## How the rolling threshold responds to particle, gas and line

An elastomer sphere of diameter $2R=$ 10 µm rests on the smooth, rigid wall of a purged gas line. Does the flow needed to roll it rise or fall, and by what factor, if we double its radius, its work of adhesion $W$, its modulus, the gas viscosity $\eta$, the gas density $\rho$ or the bore $D$?

**The threshold.** Take steady, incompressible, no-slip flow that is a linear shear near the particle, with wall stress $\tau_w$ and $\mathrm{Re}_p=\rho\tau_wR^2/\eta^2\ll1$. O'Neill's Stokes solution for a sphere touching a plane gives no lift, a drag $6\pi f\tau_wR^2$ and a couple $4\pi g\tau_wR^3$ about the centre, with $f=$ 1.701 and $g=$ 0.944. For a contact radius $a\ll R$ the drag has lever arm $R$. Both moments turn the sphere downstream, so they add:

$$M=C\tau_wR^3,$$

where $C=6\pi f+4\pi g=$ 43.9.

Describe the contact by Johnson–Kendall–Roberts (JKR) theory, with $E^*=E/(1-\nu^2)$ formed from the sphere's Young modulus and Poisson ratio. This requires a large Tabor parameter $\mu_T=(RW^2/E^{*2}z_0^3)^{1/3}$, where $z_0$ is the range of adhesion. The compressive load is

$$P=\frac{4E^*a^3}{3R}-\sqrt{8\pi WE^*a^3}.$$

Its minimum, $-F_a$, defines the pull-off force. With weight omitted, $P=0$ fixes the resting radius:

$$F_a=\frac32\pi WR,\qquad a=\left(\frac{9\pi WR^2}{2E^*}\right)^{1/3}.$$

We adopt the criterion that rolling starts when $M$ exceeds $F_aa$, the moment of $F_a$ about the downstream edge of this contact. The critical stress is then

$$\tau_c=\frac{F_aa}{CR^3}=K\,\frac{W^{4/3}}{E^{*1/3}R^{4/3}},$$

with $K=(3\pi/2C)(9\pi/2)^{1/3}=$ 0.259.

For developed laminar flow with $D\gg R$ and mean speed $U$, $\tau_w=8\eta U/D$. The critical mass flow $\rho U\pi D^2/4$ is therefore

$$\dot m_c=\frac{\pi\rho D^3\tau_c}{32\eta}.$$

**Prediction by reasoning.**

- *Radius.* The resisting moment grows as $R\cdot R^{2/3}$, but the driving moment grows as $R^3$. The larger sphere adheres more strongly yet rolls sooner: $\tau_c$ and $\dot m_c$ change by $2^{-4/3}$.
- *Adhesion.* Force and lever arm both grow, so both thresholds rise by $2\cdot2^{1/3}$.
- *Modulus.* The force is unchanged and the contact shrinks, so both thresholds change by $2^{-1/3}$.
- *Gas and bore.* None of these enters $\tau_c$. Doubled viscosity gives the same stress at half the flow. Doubled density needs the same speed, hence twice the mass flow. Doubled bore needs twice the speed over four times the area, hence eight times the flow.

**Calculation.** Assume a weakly adhering model particle with $W=$ 1 mJ/m², $E^*=$ 10 MPa and $z_0=$ 0.3 nm, a model gas with $\eta=$ 2 × 10⁻⁵ Pa s and $\rho=$ 1 kg/m³, and $D=$ 1 mm. Then $F_a=$ 23.6 nN, $a=$ 328 nm, and the reference flow is $\dot m_0=$ 6.91 × 10⁻⁶ kg/s.

| Quantity doubled | $\tau_c$ (Pa) | $\dot m_c/\dot m_0$ | $\mathrm{Re}_p$ at threshold |
|---|---|---|---|
| none | 1.41 | 1 | 0.088 |
| $R$ | 0.559 | 0.397 | 0.14 |
| $W$ | 3.55 | 2.52 | 0.22 |
| $E^*$ | 1.12 | 0.794 | 0.070 |
| $\eta$ | 1.41 | 0.500 | 0.022 |
| $\rho$ | 1.41 | 2 | 0.18 |
| $D$ | 1.41 | 8 | 0.088 |

Across these cases $a/R$ is at most 0.083, $\mu_T$ is at least 7.7, and the pipe Reynolds number $\rho UD/\eta$ is at most 1760.

At threshold $\mathrm{Re}_p\propto W^{4/3}R^{2/3}$. With the other reference values fixed, it reaches 1 at $W=$ 6.2 mJ/m², so the Stokes premise restricts these predictions to adhesion well below that value.

The critical stress $\tau_c$ is plotted against particle diameter for $W=$ 1 mJ/m² and $E^*=$ 10 MPa, and with each of these doubled in turn: all three lines fall as $R^{-4/3}$, with stronger adhesion raising the threshold and a stiffer sphere lowering it. The stress $\eta^2/\rho R^2$ at which $\mathrm{Re}_p=1$ in the model gas falls faster, so the Stokes premise also limits the particle size. With $W$ doubled, the threshold meets this limit at a diameter of 96 µm, and the prediction holds only for particles well below that size.

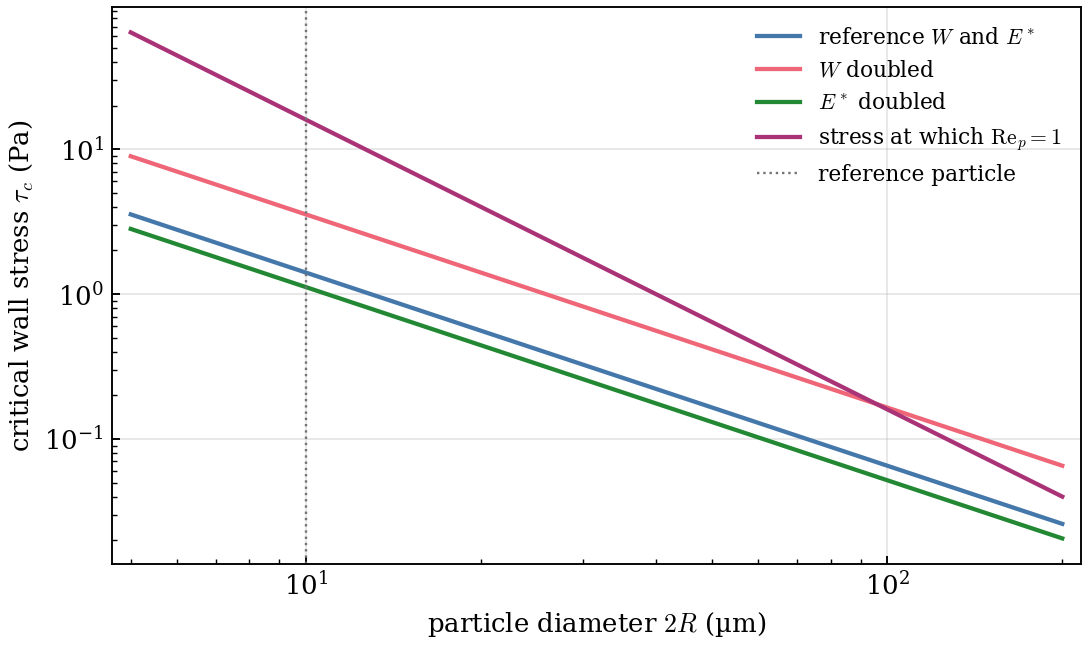

